\section{How a chemisorption energy responds: an oxygen level on Pt(111)}

\subsection*{The question}

One oxygen $p$ orbital with a fixed spin is coupled to a platinum (111) contact. How does its one-electron chemisorption energy respond when one condition changes at a time?

\begin{itemize}
\item[A.] A changed surface dipole lowers the work function by 0.3 eV. All metal levels rise together, and the oxygen level stays fixed to the vacuum level.
\item[B.] The coupling between oxygen and metal grows by 10 per cent.
\item[C.] The centre of the metal band rises by 0.3 eV, with the Fermi level and the oxygen level fixed.
\item[D.] The Fermi level rises by 0.3 eV, with the band and the oxygen level fixed.
\end{itemize}

The electrons are independent, the temperature is zero, and the metal is a reservoir at Fermi level $E_F$. The energy in question is the change $\Delta\Omega$ of the grand potential (energy minus $E_F$ times electron number) when the coupling is switched on. It is counted per spin, from the bare metal plus an empty separated level. A negative $\Delta\Omega$ means a lower grand potential than in that reference.

\subsection*{The phase-shift formula}

Let the orbital $|a\rangle$ have energy $\varepsilon_a$ and couple through $V_{ak}$ to orthonormal metal states of energy $\varepsilon_k$. The determinant of the coupled problem factorises:
\begin{equation}
\det(E-H)=\det(E-H_{\rm metal})\,\bigl[E-\varepsilon_a-\Sigma(E)\bigr],\qquad
\Sigma(E)=\sum_k\frac{|V_{ak}|^2}{E-\varepsilon_k}.
\end{equation}
Just above the real axis, $\Sigma=\Lambda-i\Delta$ with
\begin{equation}
\Delta(E)=\pi\sum_k|V_{ak}|^2\,\delta(E-\varepsilon_k)\ge 0,\qquad
\Lambda(E)=\frac1\pi\,{\rm P}\!\!\int\frac{\Delta(E')}{E-E'}\,dE'.
\end{equation}
The density of states is $-(1/\pi)$ times the imaginary part of $d\ln\det(E-H)/dE$. Subtracting the bare metal leaves the second factor of the determinant:
\begin{equation}
\Delta\rho(E)=-\frac1\pi\frac{d\varphi}{dE},\qquad
\varphi(E)=\arg z(E),\qquad z=E-\varepsilon_a-\Lambda+i\Delta .
\end{equation}
Since $z$ stays in the upper half-plane, $0\le\varphi\le\pi$. Far below the spectrum $z$ is negative, so $\varphi=\pi$. The number of states added up to energy $E$ is therefore
\begin{equation}
N(E)=1-\frac{\varphi(E)}{\pi}.
\end{equation}
An electron in a state at $E$ contributes $E-E_F$ to the grand potential. Integration by parts, with both boundary terms zero, gives
\begin{equation}
\Delta\Omega=\int_{-\infty}^{E_F}(E-E_F)\,\Delta\rho\,dE
=-\int_{-\infty}^{E_F}\left[1-\frac{\varphi(E)}{\pi}\right]dE .
\end{equation}
The metal enters through $\Delta(E)$ and $E_F$, because $\Lambda$ follows from $\Delta$. Its individual eigenstates are not needed.

\subsection*{Four slopes from one formula}

\textbf{Oxygen level.} The density of states on the orbital is $\rho_a=\Delta/(\pi|z|^2)$. From $\partial\varphi/\partial\varepsilon_a=-{\rm Im}(1/z)=\pi\rho_a$,
\begin{equation}
\frac{\partial\Delta\Omega}{\partial\varepsilon_a}=\int_{-\infty}^{E_F}\rho_a\,dE=n_a ,
\end{equation}
which is the occupation of the oxygen orbital.

\textbf{Fermi level.} Here the upper limit of the integral moves:
\begin{equation}
\frac{\partial\Delta\Omega}{\partial E_F}=-N(E_F).
\end{equation}

\textbf{Coupling.} If every $V_{ak}$ scales with a common factor $V$, then $\Sigma$ scales with $V^2$, and $V\,\partial\varphi/\partial V=-2\,{\rm Im}(\Sigma/z)=2\pi(E-\varepsilon_a)\rho_a$. Hence
\begin{equation}
V\frac{\partial\Delta\Omega}{\partial V}=2M,\qquad
M=\int_{-\infty}^{E_F}(E-\varepsilon_a)\rho_a\,dE .
\end{equation}
The sign of $M$ follows without a calculation. Taken over all energies the integral vanishes, because $\langle a|H|a\rangle=\varepsilon_a$. As a function of its upper limit it starts at zero, does not rise below $\varepsilon_a$, does not fall above $\varepsilon_a$, and ends at zero. So $M\le0$ for any Fermi level.

\textbf{Band centre.} Shifting $\varepsilon_a$, $E_F$ and the band centre $\varepsilon_c$ by the same amount changes nothing. The three slopes therefore add to zero:
\begin{equation}
\frac{\partial\Delta\Omega}{\partial\varepsilon_c}=N(E_F)-n_a .
\end{equation}
The right-hand side is the number of electrons that the metal orbitals gain in the coupling. A negative value means that they lose electrons.

\subsection*{The starting state}

The work function of Pt(111) is 5.91 eV (compiled value, Tran 2019), so $E_F$ lies that far below the vacuum level. Everything else is an assumed parameter of a model: an oxygen level 7 eV below vacuum, a band centre 2 eV below $E_F$, a half-width $B$ of 3.5 eV and a coupling $V$ of 1.5 eV. The energies below belong to this model, not to real oxygen on platinum.

The oxygen orbital couples to one metal orbital whose density of states is a normalised semi-ellipse. Inside the band this gives
\begin{equation}
\Lambda=\frac{2V^2}{B^2}(E-\varepsilon_c),\qquad
\Delta=\frac{2V^2}{B^2}\sqrt{B^2-(E-\varepsilon_c)^2},
\end{equation}
\begin{equation}
N(E)=\frac12+\frac1\pi\arctan\frac{E-\varepsilon_a-\Lambda}{\Delta}.
\end{equation}

Outside the band $z$ is real and increases with $E$, since $d\Lambda/dE<0$ there. No state splits off if $z$ is negative at the lower edge and positive at the upper edge, which requires
\begin{equation}
\frac{2V^2}{B}<B-|\varepsilon_a-\varepsilon_c| .
\end{equation}
The starting state and all four changed states meet this condition, so the integrals run from the lower band edge to $E_F$.

The starting values are:
\begin{itemize}
\item $\Delta\Omega=-1.44$ eV,
\item $n_a=0.731$,
\item $N(E_F)=0.603$,
\item $M=-0.449$ eV.
\end{itemize}

A direct diagonalisation checks the first value. The end orbital of a semi-infinite chain with hopping $B/2$ has a Green function obeying $g=1/[E-\varepsilon_c-(B/2)^2g]$, whose solution has the semi-elliptic density used here. A finite chain of 100 metal orbitals, summed over its occupied eigenvalues with and without the oxygen orbital, gives $-1.45$ eV. The two values agree within one fiftieth.

\subsection*{Prediction by reasoning}

\textbf{A. Lower work function.} Seen from the metal, the oxygen level sinks by 0.3 eV. The slope is $n_a$, so $\Delta\Omega$ falls by about $n_a$ times the shift. The orbital is mostly filled, and most of the shift reaches the energy.

\textbf{B. Stronger coupling.} Since $M$ is negative, $\Delta\Omega$ falls. To first order the change is $2M$ times the relative increase of $V$.

\textbf{C. Higher band centre.} Two effects compete, and the sign depends on $N(E_F)-n_a$. Here $N(E_F)<n_a$: the oxygen orbital holds more electrons than the coupled system has gained, so the metal orbitals have lost some. Raising their energy then lowers $\Delta\Omega$. The size is set by the difference of the two numbers, which makes this the weakest of the four responses.

Does a higher band centre lower $\Delta\Omega$ for every Fermi level? The figure shows $n_a$ and $N(E_F)$ as the Fermi level moves through the band, with $\varepsilon_a-\varepsilon_c=0.910$ eV, $B=3.5$ eV and $V=1.5$ eV held fixed. The curves cross: to the left of the crossing $N(E_F)>n_a$ and a small rise of the band centre would raise $\Delta\Omega$, while the starting state lies to the right, where it lowers $\Delta\Omega$.

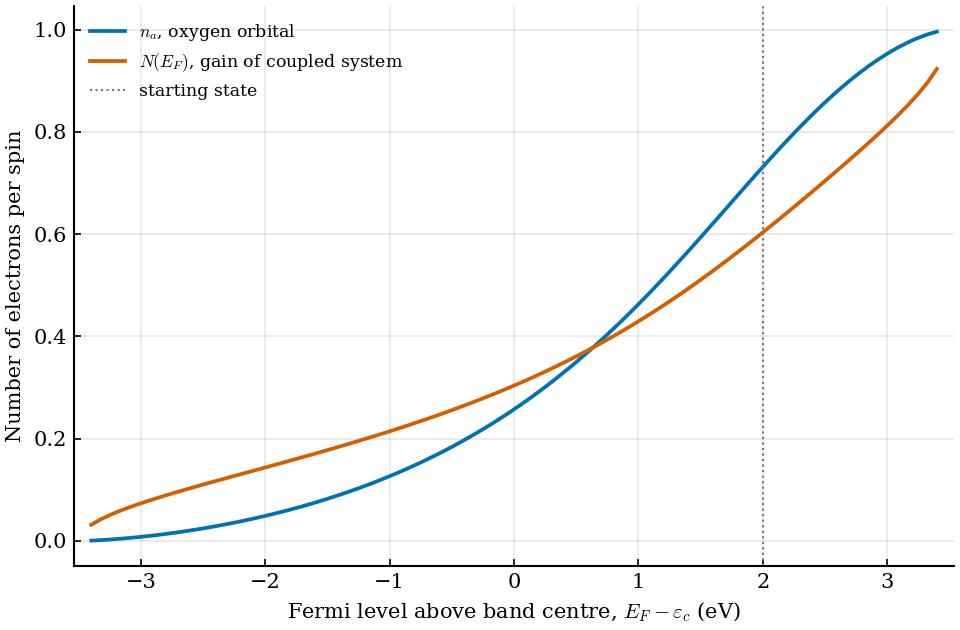

\textbf{D. Higher Fermi level.} The coupled system holds $N(E_F)$ more electrons than the bare metal. Each of them lowers the grand potential by the rise of $E_F$, so $\Delta\Omega$ falls.

The direction of the error is also predictable for A and B. The total grand potential is the lowest expectation value of $H-E_F\hat N$, where $\hat N$ counts electrons. This operator is linear in $\varepsilon_a$ and in $V$, and a minimum over linear functions is concave. The bare metal, which is subtracted, depends on neither parameter. A concave function lies on or below its tangent, so the full change in A and B cannot lie above the slope estimate.

\subsection*{Calculation}

For each change the phase integral is evaluated again with the new parameters, and the starting value is subtracted.

\begin{center}
\begin{tabular}{lrr}
Change & Slope estimate (meV) & Full change of $\Delta\Omega$ (meV)\\
\hline
A. Work function lowered & $-219$ & $-231$\\
B. Coupling increased & $-89.9$ & $-95.1$\\
C. Band centre raised & $-38.4$ & $-36.0$\\
D. Fermi level raised & $-181$ & $-190$\\
\end{tabular}
\end{center}

All four signs are as predicted. Each estimate differs from the full change by less than one fifth of the latter. In A and B the full change lies below the tangent, as concavity demands.

The slopes also connect the rows. Lowering the work function in A moves the band centre and the Fermi level up together, so the estimate for A is the sum of those for C and D.

\subsection*{The same changes from a filled level}

In this model the oxygen level lies below $E_F$. A separated level that is already filled contributes $\varepsilon_a-E_F$ to the grand potential. Measured from that reference, the chemisorption energy is
\begin{equation}
\Delta\Omega_{\rm f}=\Delta\Omega-(\varepsilon_a-E_F),
\end{equation}
which is $-0.355$ eV in the starting state. Its slopes are
\begin{equation}
\frac{\partial\Delta\Omega_{\rm f}}{\partial\varepsilon_a}=n_a-1,\qquad
\frac{\partial\Delta\Omega_{\rm f}}{\partial E_F}=1-N(E_F),
\end{equation}
while those for coupling and band centre are unchanged.

Since $n_a$ and $N(E_F)$ are below 1, changes A and D now have the opposite sign. Lowering the work function changes $\Delta\Omega_{\rm f}$ by $+68.7$ meV, and raising the Fermi level changes it by $+110$ meV. Both weaken the bond relative to a filled level, although both lower $\Delta\Omega$ relative to an empty one. The coupled state is the same in either description; the difference is that the filled reference gains the full shift of 0.3 eV, and the coupled state gains less. A predicted sign for A or D therefore has to name its reference.